\section*{Problem 1. One column}

\textbf{Lecturer.} An insulating film of thickness $d$ lies between two electrodes of area $A$. From time $t=0$ it is held at constant voltage and temperature. Forming is the first appearance of a conducting path between the electrodes. We model the film by $N$ columns, each a stack of $n=d/\ell$ cells of height $\ell$, with four premises.
\begin{enumerate}
\item Every cell is intact at $t=0$, and a cell that has turned defective stays so.
\item Cells turn defective independently, each having done so by time $t$ with probability
\begin{equation}\label{cell}
p(t)=(t/t_0)^a,\qquad 0\le t\le t_0,
\end{equation}
where $a>0$, and $p=1$ for $t>t_0$.
\item A column conducts when all its $n$ cells are defective. Paths that step from one column to another are not counted.
\item The device forms when its first column conducts.
\end{enumerate}
Find the probability $q(t)$ that a given column conducts by time $t$.

\subsection*{Solution}

\textbf{Student.} The column needs $n$ defects, so I would add $n$ waiting times.

\textbf{Lecturer.} A sum describes cells that wait their turn, each clock starting when the previous cell fails. Under premise 2 all clocks start at $t=0$, so the column's time is the largest of $n$ independent times. The largest is below $t$ when every one of them is, and independent probabilities multiply:
\begin{equation}\label{col}
q(t)=p(t)^n=(t/t_0)^{\beta},\qquad \beta=na .
\end{equation}

\textbf{Student.} But the cells can fail in $n!$ different orders. Where has that factor gone?

\textbf{Lecturer.} The orders are equally likely, so each has probability $p^n/n!$, and together they give $p^n$. You can also count by the cell that fails last. There are $n$ choices for it, and the other $n-1$ must be defective already, so $dq/dt=np^{n-1}\,dp/dt$. Integrating from $q(0)=0$ returns \eqref{col}.

\textbf{Student.} And if a defect raises the field on the intact cells of its column?

\textbf{Lecturer.} Premise 2 takes the creation of defects to be unaffected by the defects already present, up to the moment of forming. The product in \eqref{col} rests on that premise.

\section*{Problem 2. Many columns}

\textbf{Lecturer.} Find the probability $F(t)$ that the device has formed by time $t\le t_0$. Find its limit for large $N$, and bound the difference between the two.

\subsection*{Solution}

\textbf{Student.} There are $N$ chances, each of size $q$, so $F=Nq$.

\textbf{Lecturer.} That is the mean number of conducting columns. It counts twice a device with two of them, and it exceeds 1 once $q>1/N$. Take the complement instead. The device is unformed when none of its columns conducts, and the columns share no cells, so the survival probability $S=1-F$ is
\begin{equation}\label{surv}
S(t)=(1-q)^N=\left[1-(t/t_0)^\beta\right]^N .
\end{equation}
Your mean number is the natural variable. Write it as
\begin{equation}\label{scale}
x=Nq=(t/t_{63})^\beta,\qquad t_{63}=t_0\,N^{-1/(na)} .
\end{equation}
Then $S=(1-x/N)^N$, which tends to $e^{-x}$ as $N$ grows at fixed $x$. The limit of $F$ is
\begin{equation}\label{weib}
F_W(t)=1-\exp\left[-(t/t_{63})^{\beta}\right].
\end{equation}
This is the Weibull distribution with shape parameter $\beta$ and scale $t_{63}$. The subscript records that $F_W(t_{63})=1-1/e=0.632$.

\textbf{Student.} A limit does not tell me what a device with a finite number of columns does.

\textbf{Lecturer.} Then we bound the difference. For $0\le x\le N$, the inequality $1-x/N\le e^{-x/N}$ gives $S\le e^{-x}$. For the other side use $e^{x/N}\ge 1+x/N$ and then Bernoulli's inequality:
\begin{equation}
e^xS\ge\left(1-\frac{x^2}{N^2}\right)^N\ge 1-\frac{x^2}{N}.
\end{equation}
Since $F-F_W=e^{-x}-S$, and $x^2e^{-x}$ has its maximum at $x=2$,
\begin{equation}\label{bound}
0\le F-F_W\le\frac{x^2e^{-x}}{N}\le\frac{4}{e^2N}.
\end{equation}
The last bound contains neither $n$ nor $a$, so it serves for every thickness.

\section*{Problem 3. The slope, and the meaning of early}

\textbf{Lecturer.} The Weibull plot shows $W=\ln[-\ln(1-F)]$ against $\ln t$, with natural logarithms throughout. Find its slope for finite $N$, and find how far the time at which $F=1-1/e$ lies from $t_{63}$.

\subsection*{Solution}

\textbf{Student.} For \eqref{weib} I get a straight line of slope $\beta$,
\begin{equation}\label{line}
W=\beta\ln(t/t_{63})=\ln N+\beta\ln(t/t_0).
\end{equation}
But \eqref{surv} says that every device has formed at $t_0$, where $W$ must diverge. The plot cannot be straight.

\textbf{Lecturer.} It bends upwards. From \eqref{surv}, $W=\ln N+\ln[-\ln(1-q)]$, and $dq/d\ln t=\beta q$, so
\begin{equation}
\frac{dW}{d\ln t}=\frac{\beta q}{(1-q)\,[-\ln(1-q)]}.
\end{equation}
The quantity $-\ln(1-q)$ is the integral of $1/(1-y)$ from $0$ to $q$, so it lies between $q$ and $q/(1-q)$. Therefore
\begin{equation}\label{slope}
\beta\le\frac{dW}{d\ln t}\le\frac{\beta}{1-q}=\beta\,(1-F)^{-1/N}.
\end{equation}
The early statistics, meaning those at $q\ll1$, are Weibull with slope $\beta=na$.

\textbf{Student.} So the law describes the first few devices that form, and says nothing of the rest?

\textbf{Lecturer.} The condition is on the column probability $q$, and a device forms when one column in $N$ has closed. Up to $F=9/10$, the slope in \eqref{slope} exceeds $\beta$ by at most the factor $10^{1/N}$, which tends to 1 for large $N$. What is early for a column then covers most of the devices.

For the scale, invert \eqref{surv}. A fraction $F$ has formed at
\begin{equation}\label{quant}
t_F=t_0\left[1-(1-F)^{1/N}\right]^{1/\beta}.
\end{equation}
At $F=1-1/e$ this gives $t_F/t_{63}=[N(1-e^{-1/N})]^{1/\beta}$. Because $y-y^2/2\le1-e^{-y}\le y$ for $y\ge0$, the bracket lies between $1-1/(2N)$ and 1.

\section*{Problem 4. Spread and thickness}

\textbf{Lecturer.} In the Weibull limit, find the standard deviation $\sigma$ of $\ln t$, the standard deviation $\Delta t$ of the forming time itself, and the ratio $t_{90}/t_{10}$ of the times at which $F=9/10$ and $F=1/10$. Taking $a$ and $\ell$ to be independent of thickness and field, find how the spread depends on $d$.

\subsection*{Solution}

\textbf{Lecturer.} By \eqref{weib}, the value of $x$ at forming has the density $e^{-x}$, and $t=t_{63}x^{1/\beta}$. With angle brackets for the average over devices, Euler's integral gives, for $s>-1$,
\begin{equation}\label{mom}
\langle x^s\rangle=\int_0^\infty x^se^{-x}\,dx=\Gamma(1+s).
\end{equation}
Setting $s=1/\beta$ and $s=2/\beta$ gives the first two moments of $t$, and so
\begin{equation}\label{sd}
\Delta t=t_{63}\sqrt{\Gamma(1+2/\beta)-\Gamma(1+1/\beta)^2}.
\end{equation}
Equation \eqref{mom} is also the moment generating function of $\ln x$. The variance of $\ln x$ is thus the second derivative of $\ln\Gamma(1+s)$ at $s=0$, which is $\sum_{k\ge1}k^{-2}=\pi^2/6$. Since $\ln t=\ln t_{63}+(\ln x)/\beta$,
\begin{equation}\label{sigma}
\sigma=\frac{\pi}{\sqrt6\,\beta}=\frac{\pi\ell}{\sqrt6\,a\,d}.
\end{equation}
The two quantiles have $x=\ln10$ and $x=\ln(10/9)$, so
\begin{equation}\label{ratio}
\frac{t_{90}}{t_{10}}=\left[\frac{\ln10}{\ln(10/9)}\right]^{1/\beta}=(21.9)^{1/\beta}.
\end{equation}
Halving the thickness doubles $\sigma$ and squares this ratio.

\textbf{Student.} I distrust a spread that contains no $N$. More columns ought to average the randomness away.

\textbf{Lecturer.} The device takes the minimum of the column times, and no average is formed. Replacing $N$ by $mN$ turns $e^{-x}$ into $e^{-mx}$, which is the same curve with every time multiplied by $m^{-1/\beta}$. A common factor shifts $\ln t$ and leaves its width unchanged.

\textbf{Student.} At a fixed voltage the thinner film also sees a higher field, which could change $t_0$. Does that not spoil the comparison?

\textbf{Lecturer.} A change of $t_0$ is another common factor, and it drops out of \eqref{sigma} and \eqref{ratio}. It does enter $\Delta t$, through $t_{63}$. The statement that thin films spread more is therefore a statement about relative spread, measured by $\sigma$ or by a ratio of times.

\section*{Problem 5. Area scaling}

\textbf{Lecturer.} Let the columns have a density $\rho$ per unit area, so that $N=\rho A$, with $\rho$, $a$ and $t_0$ independent of $A$. Find how $t_{63}$ depends on area, and relate that dependence to the spread.

\subsection*{Solution}

\textbf{Student.} In the ratio of two scales from \eqref{scale}, both $t_0$ and $\rho$ cancel:
\begin{equation}\label{area}
\frac{t_{63}(A_2)}{t_{63}(A_1)}=\left(\frac{A_1}{A_2}\right)^{1/(na)}.
\end{equation}
The smaller device forms later. But the area adds columns and leaves each column as it was. Why should the thickness have any part in this?

\textbf{Lecturer.} By \eqref{line}, changing the area moves the Weibull line vertically by $\ln(A_2/A_1)$, whatever the thickness. You read the time on the horizontal axis, and a vertical shift of a line of slope $\beta$ amounts to a horizontal shift of $-\ln(A_2/A_1)/\beta$. The thin film has the flatter line and so the larger shift in $\ln t$. Together with \eqref{sigma},
\begin{equation}\label{link}
\frac{d\ln t_{63}}{d\ln A}=-\frac{1}{na}=-\frac{\ell}{a\,d}=-\frac{\sqrt6}{\pi}\,\sigma .
\end{equation}
The spread at one area thus fixes the area exponent with no further parameter. Both depend on $n$ and $a$ through their product, so slopes taken at several known thicknesses determine $a/\ell$ and leave $a$ and $\ell$ separately undetermined.

\textbf{Student.} You have given every device the same number of columns. If they are scattered at random, that number fluctuates and must add to the spread.

\textbf{Lecturer.} Let the number $k$ of columns follow a Poisson distribution with mean $\bar N=\rho A$, and average \eqref{surv} over it:
\begin{equation}
\langle S\rangle=\sum_{k=0}^\infty e^{-\bar N}\frac{\bar N^k}{k!}(1-q)^k=e^{-\bar Nq}.
\end{equation}
For $t\le t_0$ this is the Weibull law \eqref{weib} with $\bar N$ in place of $N$, and no limit has been taken. The fluctuation therefore changes $F$ by no more than the bound \eqref{bound}. A fraction $e^{-\bar N}$ of these devices contains no column and does not form.

\section*{Problem 6. How far the power law must reach}

\textbf{Lecturer.} Find the probability $p_*$ that a cell is defective at the scale time. Then replace \eqref{cell} by the saturating law
\begin{equation}\label{sat}
p=1-e^{-u},\qquad u=(t/t_0)^a,\qquad t\ge0,
\end{equation}
and find the Weibull slope at the new scale time, for large $N$.

\subsection*{Solution}

\textbf{Student.} The two laws agree for small $p$, and we have just seen that forming is early. I expect no change.

\textbf{Lecturer.} We found $q$ to be small, and $q=p^n$. For either law the scale time is defined by $Np^n=1$, so
\begin{equation}\label{pstar}
p_*=N^{-1/n}.
\end{equation}
At fixed $N$ this tends to 1 as $n$ grows. A column can be unlikely to conduct although most of its cells are defective.

For $q\ll1$ we have $W=\ln N+n\ln p$ with either law. Inserting \eqref{sat} and using $du/d\ln t=au$ gives the slope $na\,u/(e^u-1)$. At the scale time, which is now $t_0u_*^{1/a}$, it is
\begin{equation}\label{bstar}
\beta_*=na\,\frac{u_*}{e^{u_*}-1},\qquad u_*=-\ln(1-p_*).
\end{equation}
Since $e^u-1>u$ for $u>0$, this slope is smaller than $na$. It approaches $na$ as $p_*\to0$, that is, for $N^{1/n}\gg1$.

\textbf{Student.} Then the link between slope and area is lost as well?

\textbf{Lecturer.} It survives locally. Differentiating $\ln N+n\ln p=0$ along the scale time gives $d\ln t_{63}/d\ln A=-1/\beta_*$. To have the value $na$ in both places, the power law \eqref{cell} must hold up to the cell probabilities $p=(x/N)^{1/n}$ at which the devices form.

\section*{Problem 7. Grain boundaries against grain interiors}

\textbf{Lecturer.} Return to the power law. Let $N_b$ columns lie on grain boundaries and obey \eqref{cell}. Let $N_i$ further columns of the same height lie inside the grains, with cell probability $p/r$, where $r>1$ is a constant. For large $N_b$, find the forming statistics and the probability $P_i$ that the first conducting column is an interior one.

\subsection*{Solution}

\textbf{Student.} With two kinds of column I expect two slopes and a kink in the plot.

\textbf{Lecturer.} An interior column conducts with probability $(p/r)^n=q\,r^{-n}$, which has the same power of time as $q$. The survival probabilities multiply, and the limit of Problem 2 applies to each factor:
\begin{equation}
S=(1-q)^{N_b}(1-q\,r^{-n})^{N_i}\simeq e^{-N_eq},\qquad N_e=N_b+N_ir^{-n}.
\end{equation}
We obtain one line of slope $na$, with $N_e$ in place of $N$. An interior column closes first in the interval $dq$ with probability $N_ir^{-n}e^{-N_eq}\,dq$. Integrating over $q$, and dropping $e^{-N_e}$ at the upper end because $N_b$ is large, gives
\begin{equation}\label{share}
P_i=\frac{N_ir^{-n}}{N_e}=\frac{\kappa}{\kappa+r^n},\qquad \kappa=\frac{N_i}{N_b}.
\end{equation}

\textbf{Student.} If the interior columns far outnumber the others, they should win.

\textbf{Lecturer.} Their number enters once, while their handicap enters once for each cell. The boundaries supply most of the filaments when $r^n>\kappa$. Since $N_e=N_b/(1-P_i)$, including the interiors multiplies the scale time of the boundary columns by $(1-P_i)^{1/\beta}$. If both numbers are proportional to $A$, the area law \eqref{area} is unchanged.

\section*{Problem 8. A NiO film with vacancy columns at grain boundaries}

\textbf{Lecturer.} Take a model NiO film whose grains are square prisms running from one electrode to the other, with an assumed side $g=20$~nm. Place one column at each junction of the grain boundaries, and call a cell defective once it has acquired a vacancy. The cubic lattice constant of NiO is $4.171$~\AA{} (compiled value listed by Liu, 2019, temperature not stated). Assume cubic cells with an edge of $2$ lattice constants, an exponent $a=0.25$, and $t_0=1000$~s, with the voltage on each film chosen to give this same $t_0$. The results rest on these assumed parameters and belong to the model.

Compare films with $n=6$, $12$ and $24$ under square electrodes of side $1000$~nm (area $A_1$) and $200$~nm (area $A_2$).
\begin{enumerate}
\item[(a)] Counting the boundary columns alone, find the slopes, scale times and spreads.
\item[(b)] Find the pulse length that forms all of $M=1000000$ independent devices of area $A_1$ with probability $Y=0.99$.
\item[(c)] Add the grain interiors, with an assumed $r=5$.
\item[(d)] For the boundary columns at area $A_1$, find the slopes under the saturating law \eqref{sat}.
\end{enumerate}

\subsection*{Solution}

\textbf{Student.} For (a), the cell height is $\ell=0.834$~nm. Each grain has four corners and each corner is shared by four grains, so $N=A/g^2$. That gives $2500$ columns under the large electrode and $100$ under the small one. Is the second number enough for a Weibull law?

\textbf{Lecturer.} By \eqref{bound}, the error in $F$ is at most $2.2 \times 10^{-4}$ for the large electrode and $0.0054$ for the small one. By \eqref{slope}, the slope for the small one exceeds $na$ by at most a factor $1.023$ up to $F=9/10$. Equations \eqref{scale}, \eqref{sd}, \eqref{sigma}, \eqref{ratio} and \eqref{area} then give these values.

\begin{center}
\begin{tabular}{lccc}
\hline
Cells per column $n$ & $6$ & $12$ & $24$\\
\hline
Thickness $d$ (nm) & $5.01$ & $10.0$ & $20.0$\\
Slope $\beta$ & $1.5$ & $3.0$ & $6.0$\\
$t_{63}(A_1)$ (s) & $5.43$ & $73.7$ & $271$\\
$t_{63}(A_2)$ (s) & $46.4$ & $215$ & $464$\\
$t_{63}(A_2)/t_{63}(A_1)$ & $8.55$ & $2.92$ & $1.71$\\
$\sigma$ & $0.855$ & $0.428$ & $0.214$\\
$t_{90}/t_{10}$ & $7.82$ & $2.80$ & $1.67$\\
$\Delta t$ at $A_1$ (s) & $3.33$ & $23.9$ & $48.8$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The last row contradicts you. The thinnest film has the smallest spread in seconds.

\textbf{Lecturer.} It also has the shortest scale time, and $\Delta t$ is proportional to that. Its relative spread is the largest: $t_{90}/t_{10}$ is $7.82$, against $1.67$ for the thickest film. Reducing the area by a factor $25$ delays its forming by a factor $8.55$, against $1.71$.

The plot below shows $F=1-S$ from \eqref{surv} on a logarithmic time axis for the three films, with $a=0.25$, $t_0=1000$~s, and $N=2500$ (area $A_1$) or $N=100$ (area $A_2$). Each curve crosses $F=1-1/e$ very near its $t_{63}$, and the thinner the film, the wider the range of $\ln t$ over which it rises. Reducing the area moves a curve to later times with almost no change of shape, and the widest curve moves furthest, as \eqref{link} requires.

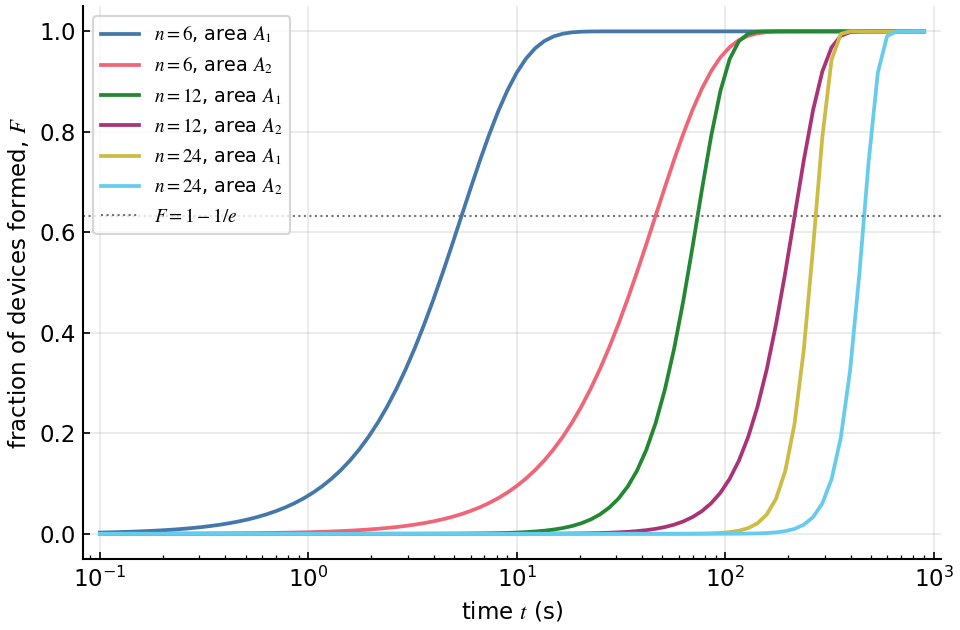

\textbf{Student.} For (b) I need $F^M=Y$. That puts $1-F$ at $1.0 \times 10^{-8}$, far below the error bound you just quoted, so that bound cannot justify using the Weibull law here.

\textbf{Lecturer.} Then use the finite-$N$ quantile \eqref{quant} with $F=Y^{1/M}$:
\begin{equation}
t_{\mathrm{all}}=t_0\left[1-\left(1-Y^{1/M}\right)^{1/N}\right]^{1/\beta}.
\end{equation}
From the thinnest film to the thickest, the pulses are $37.8$~s, $194$~s and $441$~s. In units of each film's own $t_{63}$ they are $6.96$, $2.64$ and $1.62$. The thinnest film needs the largest margin over its scale time.

\textbf{Student.} For (c), counting by area, a grain holds $(g/\ell)^2$ columns, of which one is the junction column. If I treat all the others as interior columns, $\kappa=574$. Can a factor $r=5$ make up for that?

\textbf{Lecturer.} In the thinnest film $r^n=15625$, which exceeds $\kappa$. Equation \eqref{share} gives $P_i=3.54$\,\%, and the scale times of that film are multiplied by $0.976$. In the two thicker films $P_i$ falls to $2.4 \times 10^{-6}$ and $9.6 \times 10^{-15}$. The slopes and area ratios in the table stay as they are.

\textbf{Student.} For (d), equation \eqref{pstar} gives $p_*=0.271$, $0.521$ and $0.722$. In the thickest film more than half of the boundary cells are defective at the scale time, so the table uses the power law well beyond small $p$.

\textbf{Lecturer.} It does, by premise 2. With the saturating law, \eqref{bstar} gives the local slopes $\beta_*=1.27$, $2.03$ and $2.96$ in place of $1.5$, $3.0$ and $6.0$. They still rise with thickness, but less than in proportion to it. Under both cell laws the thinnest of the three films has the flattest Weibull plot at its scale time and the strongest dependence on area. Under the power law, the boundary columns of the model film give
\begin{equation}
\beta=\frac{a\,d}{\ell},\qquad t_{63}=t_0\left(\frac{g^2}{A}\right)^{\ell/(ad)},
\end{equation}
so that both the spread of $\ln t$ and the magnitude of the area exponent are inversely proportional to the thickness.